# Davies–Jones inequality: a glass with two frozen two-state units

**Claim.** If internal order parameters freeze at $T_g$, the Prigogine–Defay ratio obeys

$$\Pi=\frac{\Delta C_p\,\Delta\kappa_T}{T_g V(\Delta\alpha)^2}\ \ge\ 1,\qquad \Delta\alpha\neq0 .$$

Here $\Delta$ means liquid minus glass at $T_g$, and $C_p$ and $V$ refer to the same amount of material.

## Model

A model memory glass consists of many identical, independent cells. Each cell has two independent two-state units, $i=1,2$. Exciting unit $i$ costs energy $e_i$ and adds volume $v_i$, both constant, so its enthalpy is $h_i=e_i+pv_i$. Per cell, the liquid has

$$G=G_0(T,p)-kT\sum_i\ln\!\left(1+e^{-h_i/kT}\right),\qquad n_i=\frac{1}{1+e^{h_i/kT}} .$$

In the glass the excited fractions $n_i$ keep their values from $T_g$, and so does their mixing entropy $s$. Its Gibbs energy is $G_0+\sum_i n_ih_i-Ts$. Beyond $G_0$ this is linear in $T$ and $p$ with no mixed term, so its second derivatives vanish. The jumps are therefore the second derivatives of the sum in $G$.

## Solution

With $w_i=n_i(1-n_i)$, define

$$A=\sum_i h_i^2w_i,\quad B=\sum_i v_i^2w_i,\quad C=\sum_i h_iv_iw_i .$$

Differentiating at $T=T_g$ gives, per cell,

$$\Delta C_p=\frac{A}{kT_g^2},\quad V\Delta\kappa_T=\frac{B}{kT_g},\quad V\Delta\alpha=\frac{C}{kT_g^2}.$$

All prefactors cancel in the ratio:

$$\Pi=\frac{AB}{C^2}=1+\frac{w_1w_2(h_1v_2-h_2v_1)^2}{C^2}.$$

One unit alone gives $\Pi=1$. Two units give $\Pi>1$ unless $h_1v_2=h_2v_1$.

## Numbers

All parameters are assumed: $T_g$ = 450 K, $p=0$, cell volume 200 Å³, and the values below.

| Unit | $e_i$ (eV) | $v_i$ (Å³) | $n_i$ |
|---|---|---|---|
| 1 | 0.05 | 4 | 0.216 |
| 2 | 0.10 | 2 | 0.0705 |

The results are:

- $\Delta C_p$ = 0.717 $k$ per cell
- $\Delta\kappa_T$ = 0.00239 GPa⁻¹
- $\Delta\alpha$ = 1.35 × 10⁻⁵ K⁻¹
- $\Pi$ = 1.45

Changing $v_2$ to 8.00 Å³ makes $h_1v_2=h_2v_1$. Then $\Pi=1$, although there are still two order parameters.

The plot below shows $\Pi$ as a function of $v_2$, with $T_g$, $p$, $v_1$ and both energies $e_i$ held at the values above. The curve touches the bound $\Pi=1$ only at $v_2$ = 8.00 Å³ and rises on either side of it.

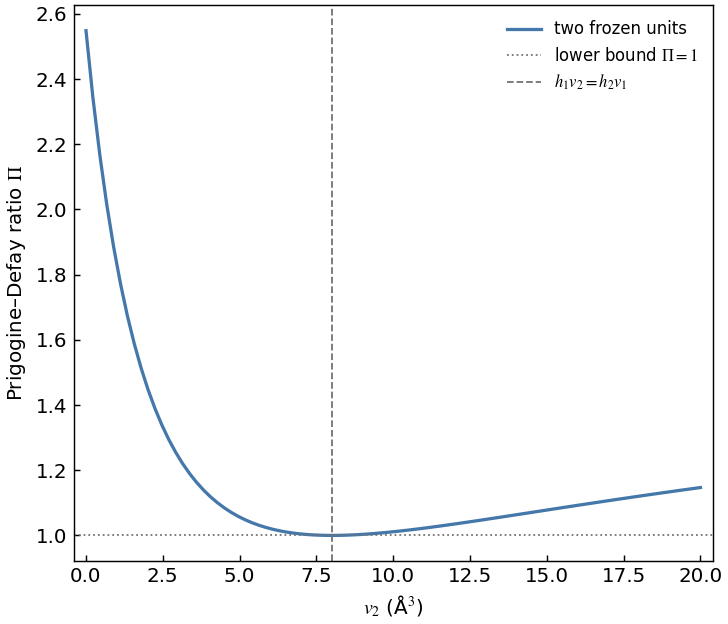

## Comparison with the general statement

Let $\delta H$ and $\delta V$ be the equilibrium fluctuations carried by the order parameters that freeze. The general premise is

$$\langle\delta H^2\rangle=kT_g^2\Delta C_p,\quad \langle\delta V^2\rangle=kT_gV\Delta\kappa_T,\quad \langle\delta H\,\delta V\rangle=kT_g^2V\Delta\alpha .$$

The Cauchy–Schwarz inequality then gives

$$\Pi=\frac{\langle\delta H^2\rangle\langle\delta V^2\rangle}{\langle\delta H\,\delta V\rangle^2}=\frac1{\rho^2}\ge1,$$

where $\rho$ is the correlation coefficient. Equality holds if and only if $\delta H\propto\delta V$.

In the model, the three averages per cell are $A$, $B$ and $C$, because the units are independent and unit $i$ has occupation variance $w_i$. Summing over the four states of a cell gives $\rho$ = 0.830, hence $1/\rho^2$ = 1.45, the same $\Pi$ as above.

## Ehrenfest relations

Starting from the freezing point, liquid and glass keep equal volume or equal entropy along lines with initial slopes

$$\left.\frac{dT}{dp}\right|_{\Delta V=0}=\frac{\Delta\kappa_T}{\Delta\alpha}=\frac{T_gB}{C},\qquad
\left.\frac{dT}{dp}\right|_{\Delta S=0}=\frac{T_gV\Delta\alpha}{\Delta C_p}=\frac{T_gC}{A}.$$

For the tabulated parameters they are 178 and 122 K/GPa. Their quotient is $\Pi$, so one line $T_g(p)$ can satisfy both relations only if $\Pi=1$.